# High-field magnetoresistance of a model wiring metal

## Problem

A single-crystal bar of a model wiring metal carries a current density $j$ along the unit vector $\mathbf u$. A magnetic field $\mathbf B=B\mathbf b$ is held perpendicular to the bar and rotated about it through an angle $\theta$. The plot of resistivity against $\theta$ is the rotation diagram.

The Fermi surface has two pieces with parabolic dispersion. All their parameters are assumed, so every numerical result belongs to the model. With $m_0$ the free-electron mass, the pieces are:

- **A sphere of electrons**, with density $n_e$ = 10²² cm⁻³, mass $m_e$ = 0.5 $m_0$ and relaxation time $\tau_e$ = 20 ps.
- **A straight cylinder of holes**, which runs through the Brillouin zone along the unit vector $\mathbf c$. The holes have no velocity along $\mathbf c$. Across it they have mass $m_h$ = 1 $m_0$ and relaxation time $\tau_h$ = 30 ps.

Crystal I is uncompensated, with an assumed hole density $n_h$ = 4 × 10²¹ cm⁻³. Crystal II is compensated, $n_h=n_e$. Both bars are cut at $\alpha$ = 60° to $\mathbf c$, and $\theta=0$ is the position where $\mathbf B$ is perpendicular to $\mathbf c$.

1. Derive the high-field laws of Lifshitz, Azbel and Kaganov for general scattering and for Fermi-surface pieces of general shape, the closed orbits of each piece being all electron orbits or all hole orbits.
2. Find the resistivity and Hall coefficient of the model at arbitrary field.
3. Evaluate both rotation diagrams at 5 T and 10 T.
4. Find the Hall coefficients at 10 T, and their change when $\tau_h$ is halved.

## Premises and conventions

The sample is uniform and large enough for its surfaces to be ignored. The carriers are degenerate, respond linearly to the electric field $\mathbf E$, and move semiclassically within one spin-degenerate band each. Landau quantisation, Berry curvature and tunnelling between orbits are left out. Carrier densities and scattering do not depend on $B$.

The electron charge is $-e$, with $e>0$. The resistivity along the bar is $\rho=\mathbf u\cdot\mathbf E/j$. The Hall direction is $\mathbf p=\mathbf b\times\mathbf u$, and $R_HB$ is the part of $\mathbf p\cdot\mathbf E/j$ that is odd in $B$ at fixed $\mathbf b$.

## Solution

### 1. The high-field laws

**Orbits.** Put $z$ along the field. The equation of motion $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ conserves the energy $\varepsilon$ and $k_z$. An orbit is therefore a cut through the Fermi surface by a plane perpendicular to $\mathbf B$, and along it

$$
v_x=\frac{\hbar}{eB}\,\dot k_y,\qquad v_y=-\frac{\hbar}{eB}\,\dot k_x. \tag{1}
$$

On a closed orbit $\mathbf k$ returns to its starting point, so the time averages $\bar v_x$ and $\bar v_y$ vanish. On an orbit open along $k_x$, with $k_y$ bounded, $\bar v_x$ still vanishes but $\bar v_y$ does not. The carrier then travels at right angles to the open direction in $k$-space.

**Boltzmann equation.** Write the distribution as $f=f_0-e\,\mathbf E\cdot\boldsymbol\psi\,(-\partial f_0/\partial\varepsilon)$, where $f_0$ is the Fermi function. The linearised Boltzmann equation and the conductivity are

$$
\dot\psi_i+\hat W\psi_i=v_i,\qquad \sigma_{ij}=e^2\langle v_i\psi_j\rangle,\qquad
\langle F\rangle=\int\frac{d^3k}{4\pi^3}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)F. \tag{2}
$$

The dot is the derivative along the orbit, and the bracket weights each orbit uniformly in time. The collision operator $\hat W$ is taken to be linear and dissipative: $\langle\psi\hat W\psi\rangle>0$ unless $\psi$ is a uniform constant, which carries no current.

High field means $\omega_c\tau\gg1$ on every orbit, where $2\pi/\omega_c$ is the period of the motion and $\tau$ is the scattering time. Since the orbit derivative is proportional to $B$, expand $\psi_i=\psi_i^{(0)}+\psi_i^{(1)}+\dots$ in powers of $1/B$:

$$
\dot\psi_i^{(0)}=0,\qquad \dot\psi_i^{(1)}+\hat W\psi_i^{(0)}=v_i.
$$

The first equation makes $\psi_i^{(0)}$ constant on each orbit. Multiplying the second by $\psi_i^{(0)}$ and taking the bracket gives $\langle\psi_i^{(0)}\hat W\psi_i^{(0)}\rangle=\langle\psi_i^{(0)}\bar v_i\rangle$. Hence $\psi_i^{(0)}$ can be set to zero whenever $\bar v_i$ vanishes on all orbits.

**Closed orbits.** Take each piece of the Fermi surface to carry only electron orbits, which enclose filled states, or only hole orbits, which enclose empty states. Let $n_e$ and $n_h$ be the densities of the electrons and holes inside the two kinds of piece. Here $\psi_x^{(0)}=\psi_y^{(0)}=0$, and equation (1) integrates to

$$
\psi_x^{(1)}=\frac{\hbar k_y}{eB},\qquad \psi_y^{(1)}=-\frac{\hbar k_x}{eB},
$$

apart from a constant on each orbit. These constants drop out of the transverse conductivity because $\bar v_x=\bar v_y=0$. Using $\hbar v_x=\partial\varepsilon/\partial k_x$, the leading Hall conductivity is

$$
\sigma_{xy}=\frac{e}{B}\int\frac{d^3k}{4\pi^3}\,k_x\frac{\partial f_0}{\partial k_x}=\frac{e\,(n_h-n_e)}{B}. \tag{3}
$$

The last step is an integration by parts. The electron pieces give $-n_e$. For the hole pieces, write $\partial f_0/\partial k_x=-\partial(1-f_0)/\partial k_x$, which gives $+n_h$. Neither $\hat W$ nor the shape of the pieces remains, and the same steps give $\sigma_{yx}=-\sigma_{xy}$ at this order.

The $1/B$ term of $\sigma_{xx}$ contains $\oint k_y\,dk_y=0$, so $\sigma_{xx}$ falls as $B^{-2}$, and likewise $\sigma_{yy}$. Since $\bar v_z$ need not vanish, $\sigma_{zz}$ tends to a constant. The elements that couple $z$ to $x$ or $y$ are at most of order $1/B$. Inverting this tensor gives the first two of three cases.

**Case A: closed orbits on separate electron and hole pieces, $n_h\ne n_e$.** The determinant tends to $\sigma_{xy}^2\sigma_{zz}$, of order $B^{-2}$. The cofactor $\sigma_{yy}\sigma_{zz}-\sigma_{yz}\sigma_{zy}$ is of the same order, so $\rho_{xx}$ saturates. The Hall element tends to $\rho_{yx}=1/\sigma_{xy}$, and so

$$
\rho\to\text{constant},\qquad R_H\to\frac{1}{e\,(n_h-n_e)}. \tag{4}
$$

**Case B: closed orbits on separate electron and hole pieces, $n_h=n_e$.** The term (3) vanishes, and the whole transverse block is of order $B^{-2}$. Write $\sigma=DSD$ with $D=\mathrm{diag}(1/B,1/B,1)$, so that $S$ has a finite limit. Take the symmetric part of that limit to be positive definite, so that $S^{-1}$ exists and has positive diagonal elements. Then $\sigma^{-1}=D^{-1}S^{-1}D^{-1}$ gives $\rho\propto B^2$ for every transverse current direction.

**Case C: orbits open along $k_x$.** Now $\psi_y^{(0)}$ survives and $\sigma_{yy}$ tends to a constant, while $\sigma_{xx}$ still falls as $B^{-2}$. The same argument, with the same premise on $S$, applies with $D=\mathrm{diag}(1/B,1,1)$. It makes $\rho_{xx}$ grow as $B^2$, $\rho_{xy}$ and $\rho_{yx}$ at most as $B$, and $\rho_{yy}$ saturate. For a current at angle $\alpha$ to $k_x$, the leading term is

$$
\rho\simeq\rho_{xx}\cos^2\alpha\propto B^2\cos^2\alpha. \tag{5}
$$

### 2. The model at arbitrary field

In the right-handed frame $(\mathbf u,\mathbf p,\mathbf b)$ the cylinder axis is

$$
\mathbf c=(c_u,c_p,\gamma)=(\cos\alpha,\ \sin\alpha\cos\theta,\ \sin\alpha\sin\theta).
$$

For $\gamma\ne0$, planes perpendicular to the field cut the cylinder in closed ellipses. At $\theta=0$ they cut it in straight lines along $\mathbf c$, which are open orbits at angle $\alpha$ to the current.

Define the fields $B_e=m_e/(e\tau_e)$ and $B_h=m_h/(e\tau_h)$, which are the inverse mobilities. Then $\omega_c\tau$ is $B/B_e$ for the electrons and $|\gamma|B/B_h$ for the holes. For parabolic bands with these relaxation times, the velocity moment of the Boltzmann equation gives the drift velocities:

$$
B_e\mathbf v_e=-(\mathbf E+\mathbf v_e\times\mathbf B),\qquad
B_h\mathbf v_h=\Pi\,(\mathbf E+\mathbf v_h\times\mathbf B).
$$

Here $\Pi$ removes the component along $\mathbf c$. Put $\nu=n_h/n_e$ and $w=j/(n_ee)$. The imposed current $j\mathbf u=e(n_h\mathbf v_h-n_e\mathbf v_e)$ fixes $\mathbf v_e=\nu\mathbf v_h-w\mathbf u$, and the electron equation becomes

$$
\mathbf E=w\,(B_e\mathbf u-B\mathbf p)-\nu\,(B_e\mathbf v_h+\mathbf v_h\times\mathbf B). \tag{6}
$$

Insert this in the hole equation, with the abbreviations

$$
B_s=B_h+\nu B_e,\qquad G=(1-\nu)\gamma B,\qquad \mathbf a=\Pi\,(B_e\mathbf u-B\mathbf p).
$$

The result is $B_s\mathbf v_h-G\,\mathbf v_h\times\mathbf c=w\mathbf a$, with the solution

$$
\mathbf v_h=w\,\frac{B_s\mathbf a+G\,\mathbf a\times\mathbf c}{B_s^2+G^2}.
$$

The two components of (6) that we need are $\mathbf u\cdot\mathbf E=wB_e-\nu\,\mathbf v_h\cdot\mathbf d_1$ and $\mathbf p\cdot\mathbf E=-wB-\nu\,\mathbf v_h\cdot\mathbf d_2$, where $\mathbf d_1=B_e\mathbf u+B\mathbf p$ and $\mathbf d_2=B_e\mathbf p-B\mathbf u$. They involve four scalar products:

$$
\begin{aligned}
\mathbf a\cdot\mathbf d_1&=B_e^2\sin^2\alpha-B^2(\cos^2\alpha+\gamma^2), &(\mathbf a\times\mathbf c)\cdot\mathbf d_1&=-2\gamma B_eB,\\
\mathbf a\cdot\mathbf d_2&=-B_eB(1+\gamma^2)-(B_e^2+B^2)c_uc_p, &(\mathbf a\times\mathbf c)\cdot\mathbf d_2&=\gamma(B^2-B_e^2).
\end{aligned}
$$

The term in $c_uc_p$ is even in $B$ and does not enter the Hall coefficient. Collecting the rest,

$$
\rho=\frac{1}{n_ee}\left[B_e+\nu\,\frac{B_s(B^2\cos^2\alpha-B_e^2\sin^2\alpha)+\left[B_s+2(1-\nu)B_e\right]\gamma^2B^2}{B_s^2+G^2}\right], \tag{7}
$$

$$
R_H=\frac{1}{n_ee}\left[-1+\nu\,\frac{B_sB_e(1+\gamma^2)-(1-\nu)\gamma^2(B^2-B_e^2)}{B_s^2+G^2}\right]. \tag{8}
$$

The bracket in (7) is a field, and 1 T divided by 1 C/m³ is 1 Ω m. The bracket in (8) is a pure number, so $R_H$ comes in m³/C.

### 3. The rotation diagrams

The data give $n_ee$ = 1.60 × 10⁹ C/m³, $B_e$ = 0.142 T and $B_h$ = 0.190 T. Crystal I has $\nu$ = 0.40 and $B_s$ = 0.246 T. Crystal II has $\nu=1$ and $B_s$ = 0.332 T. At 10 T, $\omega_c\tau$ is 70.4 for the electrons, and 45.7 for the holes at $\theta$ = 90°.

**Crystal I, closed orbits.** For $B\gg B_e$ and $|G|\gg B_s$, equation (7) saturates, as case A requires:

$$
\rho_{\rm sat}=\frac{B_e+\nu B_h+\nu B_s\cot^2\alpha/\sin^2\theta}{n_ee\,(1-\nu)^2}.
$$

At $\theta$ = 90° this is (0.697 T)/(1.60 × 10⁹ C/m³) = 4.35 × 10⁻¹⁰ Ω m. The condition $|G|\gg B_s$ contains the factor $1-\nu$, so the field needed for saturation rises as the crystal approaches compensation.

**Crystal I, open orbits.** At $\theta=0$ both $\gamma$ and $G$ vanish, leaving

$$
\rho(0)=\frac{1}{n_ee}\left[B_e+\frac{\nu}{B_s}\left(B^2\cos^2\alpha-B_e^2\sin^2\alpha\right)\right].
$$

At 10 T this is (40.7 T)/(1.60 × 10⁹ C/m³) = 2.54 × 10⁻⁸ Ω m. The field-dependent part has the form (5). It amounts to 2.53 × 10⁻⁸ Ω m for this bar and 1.01 × 10⁻⁷ Ω m for a bar cut along $\mathbf c$, and it vanishes for a bar cut perpendicular to $\mathbf c$.

**Crystal II.** With $\nu=1$, $G$ vanishes at every angle, and the $B^2$ growth of case B appears:

$$
\rho=\frac{1}{n_ee}\left[B_e+\frac{B^2(\cos^2\alpha+\sin^2\alpha\sin^2\theta)-B_e^2\sin^2\alpha}{B_s}\right].
$$

At 10 T and $\theta$ = 90° this is (302 T)/(1.60 × 10⁹ C/m³) = 1.88 × 10⁻⁷ Ω m.

Equation (7) depends on $\theta$ through $\sin^2\theta$, so one quadrant fixes the whole diagram:

| Crystal | $\theta$ | $\rho$ at 5 T (Ω m) | $\rho$ at 10 T (Ω m) | Ratio |
|---|---|---|---|---|
| I | 0° | 6.41 × 10⁻⁹ | 2.54 × 10⁻⁸ | 3.97 |
| I | 5° | 3.65 × 10⁻⁹ | 6.09 × 10⁻⁹ | 1.67 |
| I | 30° | 5.87 × 10⁻¹⁰ | 6.01 × 10⁻¹⁰ | 1.02 |
| I | 90° | 4.32 × 10⁻¹⁰ | 4.34 × 10⁻¹⁰ | 1.01 |
| II | 0° | 1.18 × 10⁻⁸ | 4.71 × 10⁻⁸ | 3.98 |
| II | 30° | 2.06 × 10⁻⁸ | 8.24 × 10⁻⁸ | 3.99 |
| II | 90° | 4.71 × 10⁻⁸ | 1.88 × 10⁻⁷ | 4.00 |

Doubling the field multiplies the resistivity of crystal II by nearly 4 at each angle, and its diagram has a minimum at $\theta=0$. Crystal I shows a factor near 4 at $\theta=0$ and a factor near 1 at 90°, so its diagram develops a peak at the open-orbit direction.

To find the width of that peak, rearrange (7) for $\nu\ne1$:

$$
\rho=\rho_b+\frac{\rho(0)-\rho_b}{1+G^2/B_s^2},\qquad \rho_b=\frac{B_e+\nu B_h}{n_ee\,(1-\nu)^2}.
$$

The excess over the baseline $\rho_b$ halves at $|G|=B_s$, that is, at

$$
\sin\theta_{1/2}=\frac{B_s}{|1-\nu|\,B\sin\alpha}.
$$

This gives $\theta_{1/2}$ = 5.44° at 5 T and 2.72° at 10 T. At high field the peak grows as $B^2$ and narrows as $1/B$.

The resistivity (7) of both crystals is plotted on a logarithmic scale over one quadrant of $\theta$, at 5 T and 10 T with $\alpha$ = 60°. The two curves of crystal I differ by a factor near 4 at the open-orbit peak, $\theta=0$, and merge a little above $\rho_b$ at large angles, where the resistivity has saturated. Those of crystal II have their minimum at $\theta=0$ and stay a factor near 4 apart at every angle.

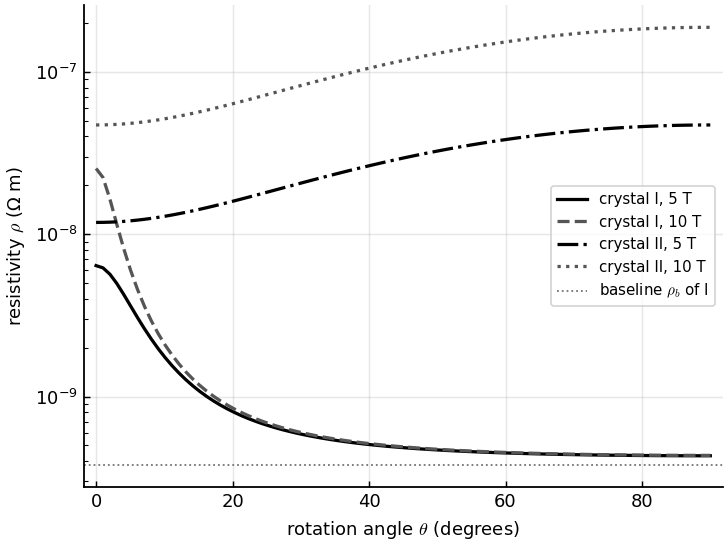

### 4. The Hall coefficients

For crystal I with closed orbits, the high-field limit of (8) is $-1/[n_ee(1-\nu)]$, in agreement with (4). Its value is 1/(−9.61 × 10⁸ C/m³) = −1.04 × 10⁻⁹ m³/C. At 10 T, equation (8) gives:

| Case | $R_H$ (m³/C) | $R_H$ with $\tau_h$ halved (m³/C) | Change in magnitude |
|---|---|---|---|
| I, closed orbits, $\theta$ = 90° | −1.04 × 10⁻⁹ | −1.04 × 10⁻⁹ | −0.23 % |
| II, closed orbits, $\theta$ = 90° | −1.56 × 10⁻¹⁰ | −3.26 × 10⁻¹⁰ | 109 % |
| I, open orbits, $\theta=0$ | −4.80 × 10⁻¹⁰ | −5.43 × 10⁻¹⁰ | 13.0 % |

In the first row both values lie within 1 % of the limit (4). The Hall coefficient there measures the net density: with the original $\tau_h$, $-1/(eR_H)$ = 6.01 × 10²¹ cm⁻³, against $n_e-n_h$ = 6.00 × 10²¹ cm⁻³.

In the other two rows a premise of (4) is missing. For the compensated crystal, (8) reduces to $R_H=[B_e(1+\gamma^2)/B_s-1]/(n_ee)$. For open orbits it reduces to $R_H=-B_h/(n_eeB_s)$. Both depend on the mobility ratio $B_e/B_h$, so converting either into a carrier density requires that ratio as a further input.